## Thermal jitter of a voltage-tuned cavity without the harmonic approximation

I model the mirror as a rigid piston on a linear spring $k$, forming a vacuum parallel-plate capacitor of area $A$ and rest gap $g_0$ at constant voltage $V$. The same gap is the optical cavity, with resonance wavelength $2/m$ times the gap in order $m$. The motion is classical, at temperature $T$.

**Where the assumption enters.** At displacement $y$ the potential, including the source, is

$$U(y)=\frac{ky^2}{2}-\frac{\varepsilon_0AV^2}{2(g_0-y)}.$$

Let $x$ be the stable equilibrium, $g=g_0-x$ and $d=g_0-3x$. Force balance gives $\varepsilon_0AV^2/2=kxg^2$, so with $u=y-x$,

$$\Delta U=\frac{ku^2}{2}-\frac{kxu^2}{g-u}=\frac{\kappa u^2}{2}-\frac{kx}{g^2}u^3-\frac{kx}{g^3}u^4-\dots,\qquad \kappa=\frac{kd}{g}.$$

The harmonic approximation keeps the first term. Equipartition then gives the variance $\sigma^2=k_BT/\kappa$ and the rms jitter

$$\Delta\lambda_0=\frac2m\sqrt{\frac{k_BT\,(g_0-x)}{k\,(g_0-3x)}},$$

which diverges at pull-in, $d=0$.

**First correction.** The full well is metastable. Setting $\Delta U'=0$ locates its barrier at

$$u_b=g-\tfrac12\left(x+\sqrt{x^2+4xg}\right),$$

with height $E_b=\Delta U(u_b)$. I assume $E_b\gg k_BT$ and a Boltzmann distribution within the well, $u<u_b$. With $s=u/\sigma$ the weight is $\exp(-s^2/2+\alpha s^3+\beta s^4+\dots)$, where

$$\alpha=\frac{x\sigma}{gd},\qquad \beta=\frac{x\sigma^2}{g^2d}.$$

Both $\alpha^2$ and $\beta$ are proportional to $T$, so I keep both and multiply the Gaussian by $1+\alpha s^3+\beta s^4+\alpha^2s^6/2$. The Gaussian moments of orders 4, 6 and 8 are 3, 15 and 105, giving

$$\langle s\rangle=3\alpha,\qquad \langle s^2\rangle=\frac{1+15\beta+105\alpha^2/2}{1+3\beta+15\alpha^2/2}\simeq1+12\beta+45\alpha^2.$$

The variance of $s$ is therefore $1+12\beta+36\alpha^2$. Taking the square root and using $d+3x=g_0$, I obtain, to first order in $T$,

$$\Delta\lambda=\Delta\lambda_0(1+\delta),\qquad \delta=6\beta+18\alpha^2=\frac{6xg_0\,k_BT}{k\,(g_0-x)(g_0-3x)^3}.$$

For $0<x<g_0/3$ the correction increases the jitter.

Near pull-in, $d\ll g_0$, the quadratic and cubic terms set the barrier, $E_b\simeq kd^3/(9g_0)$, and

$$\delta\simeq\frac{3g_0k_BT}{kd^3}\simeq\frac{k_BT}{3E_b}.$$

The correction is thus controlled by the same ratio that confines the mirror. The divergence of $\Delta\lambda_0$ lies outside the premise $E_b\gg k_BT$.

**Size.** For a model of a silicon nitride membrane filter I assume $k=$ 100 N/m, $g_0=$ 2100 nm and $m=$ 2, at $T=$ 300 K. Tuning to 1550 nm requires $x=$ 550 nm. The model then gives $\Delta\lambda_0=$ 11.9 pm and $\delta=$ 2.0 × 10⁻⁹, a negligible correction.

The first-order correction $\delta$ is compared with its near-pull-in form $3g_0k_BT/(kd^3)$ as a function of $d$, at $k=$ 100 N/m, $g_0=$ 2100 nm and $T=$ 300 K. The two agree for $d\ll g_0$, where the correction grows as $d^{-3}$ toward pull-in, while $\delta$ falls below the limiting form as $d$ approaches $g_0$ and the voltage vanishes. The operating point, $d=$ 450 nm, lies far from the few nanometres at which $\delta$ reaches the percent level.

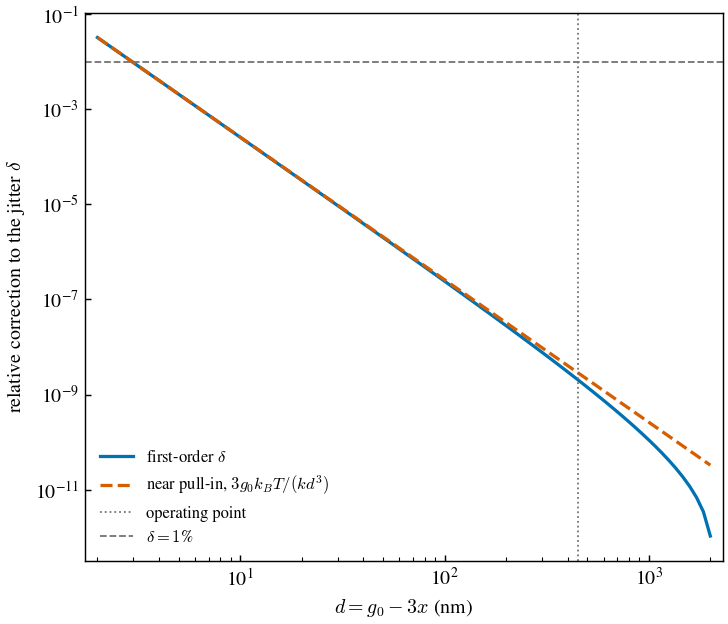

To raise $\delta$ to 1%, I must pull the mirror to $d=$ 2.96 nm, where the resonance is at 1401 nm and $\Delta\lambda_0=$ 140 pm. Force balance relates the voltage to its pull-in value $V_p$ by $V^2/V_p^2=27xg^2/(4g_0^3)$, so this point has $1-V/V_p=$ 7.5 × 10⁻⁷. The barrier there is 33.3 $k_BT$. Integrating the unexpanded Boltzmann weight numerically up to $u_b$ gives an excess jitter of 1.06%, against the first-order 1%.